Worked problem: the ground Kramers doublet of a t2g⁵ ion in an axial field

STATEMENT

With the formal charges Na⁺ and O²⁻, the iridium of Na₂IrO₃ is Ir⁴⁺ and has the configuration 5d⁵. Consider a model of one such site: a single IrO₆ octahedron with fixed nuclei and no coupling to its neighbours. The cubic axes X, Y, Z run along the Ir–O bonds of the undistorted octahedron. A second right-handed frame x, y, z has z along the threefold direction [111]. Angular momenta are measured in units of ħ. The model rests on four premises.

1. The five electrons are confined to the three t2g orbitals, written YZ, ZX and XY. Matrix elements to the cubic eg orbitals are omitted. The electron repulsion is independent of spin and has cubic symmetry.

2. An axial field leaves the orbital a1g = (YZ + ZX + XY)/√3 at zero energy and puts the two t2g combinations orthogonal to it at the one-electron energy −Δ. A positive Δ thus makes a1g the highest orbital.

3. Spin–orbit coupling acts within t2g with an isotropic constant λ > 0, whose sign and size are defined by the operator λ L·s for an electron in pure d orbitals.

4. A magnetic field B adds μ_B B·(L + 2s) for each electron, the spin g factor being set to 2. In this term the t2g matrix of L is k times that for pure d orbitals, with the same orbital reduction factor 0 < k ≤ 1 in all directions.

Take the assumed parameters λ = 400 meV, Δ = −100 meV and k = 0.90. All numerical results below belong to this model. The constants needed are μ_B = 0.05788 meV/T and h = 0.004136 meV/GHz.

(a) Reduce the five-electron problem to that of one hole with an effective orbital angular momentum l = 1.

(b) Find the levels at B = 0, the wave functions of the ground doublet, the two excitation energies and the orbital populations.

(c) Derive the g factors g∥ and g⊥ of the ground doublet for fields parallel and perpendicular to z, to first order in B. Find their cubic limit and their dependence on Δ/λ, and evaluate them.

(d) Find the resonance field at a frequency ν = 9.5 GHz for B along z, perpendicular to z, and along the cubic axis Z.

(e) A second site obeys the same premises with unknown λ, Δ and k. Its made-up readings are g∥ = 1.40 and g⊥ = 2.05, taken as free of error, and excitation energies of 580 meV and 640 meV, each within ±5 meV. Find all pairs (Δ/λ, k) that fit the g factors, and use the excitation energies to choose among them.

SOLUTION

(a) From five electrons to one hole

For pure d orbitals the three t2g functions are the polynomials YZ, ZX and XY times a common radial factor. The operator L_Z = −i(X ∂/∂Y − Y ∂/∂X) acts on them as

L_Z YZ = −i ZX,  L_Z ZX = i YZ,  L_Z XY = −i(X² − Y²).

The last function belongs to eg and is dropped by premise 1. On the p functions X, Y, Z the same operator gives

L_Z X = iY,  L_Z Y = −iX,  L_Z Z = 0.

Under the correspondence YZ ↔ X, ZX ↔ Y, XY ↔ Z, the t2g matrix of L_Z is therefore minus the p matrix. Cyclic permutation of the axes gives the same result for L_X and L_Y. Within t2g we may replace L by −l, where l has the matrices of an angular momentum l = 1. The spin–orbit term becomes −λ l·s, and the orbital part of the Zeeman term contains −k l.

Quantise l along z and call its eigenstates |m⟩, with m = 0, ±1 and phases such that l₊|0⟩ = √2|+1⟩ and l₋|0⟩ = √2|−1⟩. The orbital a1g corresponds to (X + Y + Z)/√3, the p function directed along z, so it is |0⟩. The other two orbitals span |+1⟩ and |−1⟩, and the axial field of premise 2 is −Δ l_z². The one-electron Hamiltonian is

h_e = −λ l·s − Δ l_z² + μ_B B·M,  M = 2s − k l.   (1)

Let |Φ⟩ be the filled shell t2g⁶, and let c_a remove an electron from the spin orbital a. The six states c_a|Φ⟩ span t2g⁵. They form the single term ²T2g, which is irreducible under cubic operations combined with spin rotations. By Schur's lemma the electron repulsion is a constant on this term, and we drop it.

For a Hermitian one-electron operator o, summed over the electrons to give O, the anticommutation rules yield

⟨Φ|c_a† O c_b|Φ⟩ = δ_ab Tr o − ⟨b|o|a⟩.

The reversed order of a and b is removed with the antiunitary time-reversal operator T, for which ⟨b|o|a⟩ = ⟨Ta|T o T⁻¹|Tb⟩. Label the five-electron state c_a|Φ⟩ by the hole ket |Ta⟩. In terms of hole kets, O is represented by

o_hole = Tr o − T o T⁻¹.   (2)

Apart from the trace, operators that are even under time reversal change sign, and operators that are odd keep it. Both l and s are odd, so l·s and l_z² are even and M is odd. The trace of h_e over the six spin orbitals is the constant −4Δ, which we also drop. The hole Hamiltonian is

H = λ l·s + Δ l_z² + μ_B B·M.   (3)

From here on |m, ↑⟩ and |m, ↓⟩ denote hole kets. The magnetic moment of the ion is −μ_B M.

(b) Levels and ground doublet

At B = 0 the Hamiltonian commutes with j_z = l_z + s_z. Write

l·s = l_z s_z + (l₊s₋ + l₋s₊)/2.

The states |+1, ↑⟩ and |−1, ↓⟩ are the sole states with j_z = +3/2 and −3/2, so they are eigenstates, with energy

E₁ = Δ + λ/2.

For j_z = +1/2 the basis is |0, ↑⟩, |+1, ↓⟩, and the matrix elements are

⟨0, ↑|H|0, ↑⟩ = 0,
⟨+1, ↓|H|+1, ↓⟩ = Δ − λ/2,
⟨0, ↑|H|+1, ↓⟩ = λ/√2.   (4)

The block with j_z = −1/2 has the same matrix in the basis |0, ↓⟩, |−1, ↑⟩. Since the matrix is real, the lower states of the two blocks can be written with one angle θ:

|+⟩ = sin θ |0, ↑⟩ − cos θ |+1, ↓⟩,
|−⟩ = sin θ |0, ↓⟩ − cos θ |−1, ↑⟩.   (5)

With the conventions T|m⟩ = (−1)ᵐ|−m⟩, T|↑⟩ = |↓⟩ and T|↓⟩ = −|↑⟩, we have T|+⟩ = |−⟩, so the two states are Kramers partners. Their energy is

E(θ) = (Δ − λ/2) cos²θ − √2 λ sin θ cos θ
= (2Δ − λ)/4 − [(λ − 2Δ) cos 2θ + 2√2 λ sin 2θ]/4.

The square bracket is the scalar product of the unit vector (cos 2θ, sin 2θ) with the vector (λ − 2Δ, 2√2 λ), whose length is

W = √[(λ − 2Δ)² + 8λ²].

The energy is least when the two vectors are parallel, which gives

cos 2θ = (λ − 2Δ)/W,  sin 2θ = 2√2 λ/W,
tan 2θ = 2√2 λ/(λ − 2Δ).   (6)

Because sin 2θ is positive, we take 0 < θ < π/2. This fixes the branch of the tangent: 2θ is less than π/2 for Δ < λ/2 and greater than π/2 for Δ > λ/2. The parallel and antiparallel choices give the two eigenvalues of the block,

E₀ = (2Δ − λ − W)/4,  E₂ = (2Δ − λ + W)/4.   (7)

To compare the three levels, introduce t = tan θ > 0. With cot 2θ = (1/t − t)/2, equation (6) becomes

Δ/λ = 1/2 + (t − 1/t)/√2.   (8)

The right side increases monotonically from −∞ to +∞, so each Δ/λ corresponds to one t. The |0, ↑⟩ component of the eigenvalue equation reads −(λ/√2) cos θ = E₀ sin θ, so E₀ = −λ/(√2 t). The determinant of the block (4) is E₀E₂ = −λ²/2, so E₂ = λt/√2. The excitation energies are then

ε₁ = E₁ − E₀ = λ(1 + t/√2),
ε₂ = E₂ − E₀ = λ(t + 1/t)/√2.   (9)

Since t > 0 and t + 1/t ≥ 2, we have ε₁ > λ and ε₂ ≥ √2 λ. The doublet (5) is therefore the ground level for every Δ, and its distance from the next level exceeds λ.

At Δ = 0, equation (8) gives t = 1/√2, that is, an angle θ₀ with sin²θ₀ = 1/3. Then E₀ = −λ and E₁ = E₂ = λ/2. These are the eigenvalues of λ l·s for j = 1/2 and j = 3/2, where j is the quantum number of l + s. The axial field splits the j = 3/2 quartet by ε₁ − ε₂ = λ[1 − 1/(√2 t)], a difference that has the sign of Δ.

For the assumed parameters,

λ − 2Δ = 600 meV,  2√2 λ = 1131.4 meV,  W = 1280.6 meV,

cos 2θ = 0.4685,  sin 2θ = 0.8835,  θ = 31.03°,

and the ground state with j_z = +1/2 is

|+⟩ = 0.515 |0, ↑⟩ − 0.857 |+1, ↓⟩.

The levels lie at E₀ = -470.2 meV, E₁ = 100.0 meV and E₂ = 170.2 meV. The excitation energies are

ε₁ = 570 meV,  ε₂ = 640 meV.

By (5), the hole is in a1g with probability sin²θ = 0.266. The a1g orbital thus holds 2 − sin²θ = 1.734 electrons, and the pair |±1⟩ holds 4 − cos²θ = 3.266.

The populations of the cubic orbitals follow from the same state. Each of YZ, ZX and XY has the weight 1/3 in |0⟩. Its remaining weight 2/3 is shared equally by |+1⟩ and |−1⟩, because these are complex conjugates up to a sign. The two terms of each state in (5) have opposite spins and do not interfere. Each cubic orbital therefore carries (sin²θ + cos²θ)/3 = 1/3 of the hole, whatever the value of Δ: the trigonal field shows in the populations of the trigonal orbitals and leaves those of the cubic orbitals unchanged.

(c) The g factors

Let μ_B B ≪ λ. Since both excitation energies exceed λ, first-order degenerate perturbation theory applies, and we need the matrix of M within the doublet.

The component M_z = 2s_z − k l_z is diagonal in the hole kets. It has the value 1 in |0, ↑⟩ and −(1 + k) in |+1, ↓⟩, and the opposite values in their Kramers partners. Hence

⟨+|M_z|+⟩ = −⟨−|M_z|−⟩ = sin²θ − (1 + k) cos²θ,  ⟨−|M_z|+⟩ = 0.

The transverse components are M_x = (M₊ + M₋)/2 and M_y = (M₊ − M₋)/(2i). The operator M₋ = 2s₋ − k l₋ lowers j_z by one, so within the doublet it has a single element, from |+⟩ to |−⟩. Acting on (5),

M₋|+⟩ = (2 sin θ + √2 k cos θ)|0, ↓⟩ − √2 k sin θ |−1, ↑⟩,

and projection on |−⟩ gives

⟨−|M₋|+⟩ = 2 sin²θ + 2√2 k sin θ cos θ.

The element ⟨+|M₊|−⟩ is its complex conjugate and has the same real value. Define a pseudospin S = σ/2, where σ are the Pauli matrices in the basis |+⟩, |−⟩. The Zeeman term in the doublet is then

H_Z = μ_B [g_z B_z S_z + g⊥(B_x S_x + B_y S_y)],   (10)

with

g_z = 2[sin²θ − (1 + k) cos²θ],  g∥ = |g_z|,
g⊥ = 2 sin²θ + 2√2 k sin θ cos θ.   (11)

In terms of the double angle, which (6) supplies directly,

g_z = −k − (2 + k) cos 2θ,
g⊥ = 1 − cos 2θ + √2 k sin 2θ.   (12)

The factor g⊥ is positive for 0 < θ < π/2, whereas g_z can have either sign. A unitary change of basis within the doublet acts on S as a proper rotation. It leaves the determinant g_z g⊥² of the g matrix unchanged, so the sign of g_z in (11) is the sign of a basis-independent quantity.

Cubic limit. With sin²θ₀ = 1/3, cos²θ₀ = 2/3 and sin θ₀ cos θ₀ = √2/3, equation (11) gives g_z = −(2 + 4k)/3 and g⊥ = (2 + 4k)/3. Replacing |−⟩ by −|−⟩ reverses S_x and S_y and makes all three diagonal elements equal to −(2 + 4k)/3. The Zeeman splitting is isotropic, with

g∥ = g⊥ = g₀ = (2 + 4k)/3.   (13)

The spin contributes 2/3 and the orbital motion 4k/3. For k = 1 the sum is 2, the same as for a free spin, although two thirds of it is orbital. For the assumed k, g₀ = 1.867.

Weak axial field. Put δ = Δ/λ. Expansion of (6) to first order in δ gives

cos 2θ ≈ 1/3 − 16δ/27,  sin 2θ ≈ 2√2/3 + 4√2 δ/27,

and (12) becomes

g∥ ≈ g₀ − 16(2 + k)δ/27,  g⊥ ≈ g₀ + 8(2 + k)δ/27.   (14)

The average (g∥ + 2g⊥)/3 is unchanged to this order, and the anisotropy is g∥ − g⊥ ≈ −8(2 + k)δ/9. A small negative Δ therefore makes g∥ the larger factor, and a small positive Δ makes g⊥ the larger.

Strong axial field. These limits are taken within the t2g space of premise 1. For δ → +∞, θ tends to π/2 and the hole occupies a1g, which has no orbital moment; then g_z → 2 and g⊥ → 2. For δ → −∞, θ tends to zero and the doublet consists of |+1, ↓⟩ and |−1, ↑⟩. Neither l nor s connects these two states, so g⊥ → 0, while g_z → −2(1 + k).

Between the limits cos 2θ decreases monotonically with δ, so g_z increases and passes through zero once. By (11) the zero lies at t² = 1 + k, and (8) places it at

δ = 1/2 + k/√[2(1 + k)] = 0.962.

For k = 0.90, equations (6) and (12) give the following values.

Δ/λ | sin²θ | g_z | g⊥
−2 | 0.065 | -3.424 | 0.756
−1 | 0.136 | -3.010 | 1.146
0 | 0.333 | -1.867 | 1.867
1/2 | 0.500 | -0.900 | 2.273
1 | 0.667 | 0.067 | 2.533
2 | 0.864 | 1.210 | 2.601

The model site. Here δ = −0.25, and the angle found in (b) gives g_z = -2.259, so that

g∥ = 2.259,  g⊥ = 1.656.

The spin part of g∥ is 2 cos 2θ = 0.937 and its orbital part is 2k cos²θ = 1.322. The spin part of g⊥ is 2 sin²θ = 0.531 and its orbital part is √2 k sin 2θ = 1.124. The linear formulas (14) give 2.296 and 1.652 for g∥ and g⊥.

The overlap of |+⟩ with its cubic counterpart is sin θ sin θ₀ + cos θ cos θ₀ = cos(θ − θ₀). The weight of j = 1/2 in the doublet is thus cos²(θ − θ₀) = 0.9946. An admixture of j = 3/2 of 0.54 % goes with the ratio g∥/g⊥ = 1.36, because the admixed weight is of second order in θ − θ₀ and the anisotropy is of first order.

How do the two g factors change as the axial field goes from weak to strong? The figure shows g∥ and g⊥ from (6) and (12) against Δ/λ at k = 0.90: they cross at the cubic value g₀ = 1.867, with g∥ the larger for Δ < 0, as at the model site, and g⊥ the larger for Δ > 0. The factor g∥ falls to zero at Δ/λ = 0.962, where g_z changes sign, and then rises again, so a value of g∥ below 2 occurs once with each sign of g_z.

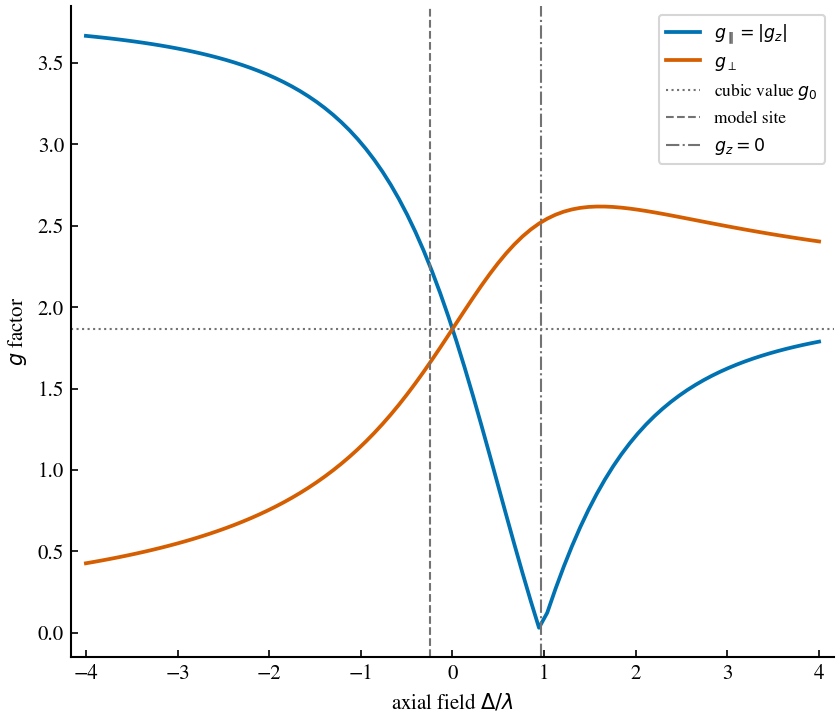

(d) Resonance fields

Let B make an angle β with z. The Hamiltonian (10) has the form μ_B b·S, where the vector b has the axial component g_z B cos β and a transverse component of size g⊥ B sin β. Its eigenvalues are ±μ_B|b|/2, so the doublet splits by g(β) μ_B B, with

g(β) = √(g∥² cos²β + g⊥² sin²β).   (15)

Resonance occurs when the splitting equals hν = 0.03929 meV, that is, at

B = hν/[g(β) μ_B] = (0.03929 meV)/[g(β) × 0.05788 meV/T] = (0.6788 T)/g(β).

The cubic axis Z makes an angle with [111] for which cos²β = 1/3. The three results are

B along z: g = 2.259, B = 300.5 mT;
B perpendicular to z: g = 1.656, B = 409.9 mT;
B along Z: g = 1.878, B = 361.3 mT.

The axes X and Y make the same angle with [111] as Z does, so the three bond directions share one resonance field.

At the largest of these fields μ_B B/λ = 5.9 × 10⁻⁵, which meets the condition used in (c). Numerical diagonalisation of the full 6 × 6 matrix (3) at each of the three fields gives a splitting of the two lowest states that agrees with hν to better than one part in 10⁶.

(e) From g factors to parameters

The splitting (15) contains g_z through its square, so the reading g∥ = 1.40 allows both g_z = −1.40 and g_z = +1.40. For either choice, insert sin²θ = t²/(1 + t²), cos²θ = 1/(1 + t²) and sin θ cos θ = t/(1 + t²) into (11). The equation for g_z can be solved for k:

k = t² − 1 − g_z(1 + t²)/2.   (16)

The equation for g⊥ reads g⊥(1 + t²) = 2t² + 2√2 k t. Eliminating k with (16) leaves a cubic in t:

√2(2 − g_z)t³ + (2 − g⊥)t² − √2(2 + g_z)t − g⊥ = 0.   (17)

For |g_z| < 2 and g⊥ > 0, the first coefficient is positive and the last two are negative. The sequence of coefficients has one change of sign, whichever sign the second has. By Descartes' rule of signs, (17) then has one positive root for each sign of g_z. From that root, (16) gives k, (8) gives Δ/λ and (9) gives the excitation energies in units of λ.

Quantity | Solution A | Solution B
g_z | −1.40 | +1.40
t | 0.8343 | 2.598
k | 0.883 | 0.325
Δ/λ | 0.242 | 2.065
ε₁/λ | 1.590 | 2.837
ε₂/λ | 1.437 | 2.109
ε₁/ε₂ | 1.106 | 1.345

Both solutions have 0 < k ≤ 1, so both satisfy the premises and reproduce the two g factors. The g factors also leave the energy scale open, since (11) depends on λ and Δ through their ratio.

In both solutions Δ is positive, so ε₁ > ε₂. The readings must then be assigned as ε₂ = 580 meV and ε₁ = 640 meV. With the stated uncertainties their ratio lies between 1.085 and 1.122. This interval contains the ratio of solution A and excludes that of solution B. The lower excitation energy now sets the scale:

λ = (580 meV)/1.437 = 403 meV.

With this λ, solution A predicts ε₁ = 642 meV, within the uncertainty of the second reading. The parameters of the second site are

λ = 403 meV,  Δ = +98 meV,  k = 0.88.

The lower and upper excitation energies of this site differ by 1.7 % and 0.05 % from those of the first site, 570 meV and 640 meV, although Δ has the opposite sign and the two excited doublets have exchanged places. The g factors distinguish the two cases: the first site has Δ < 0 and g∥ > g⊥, and the second has Δ > 0 and g∥ < g⊥.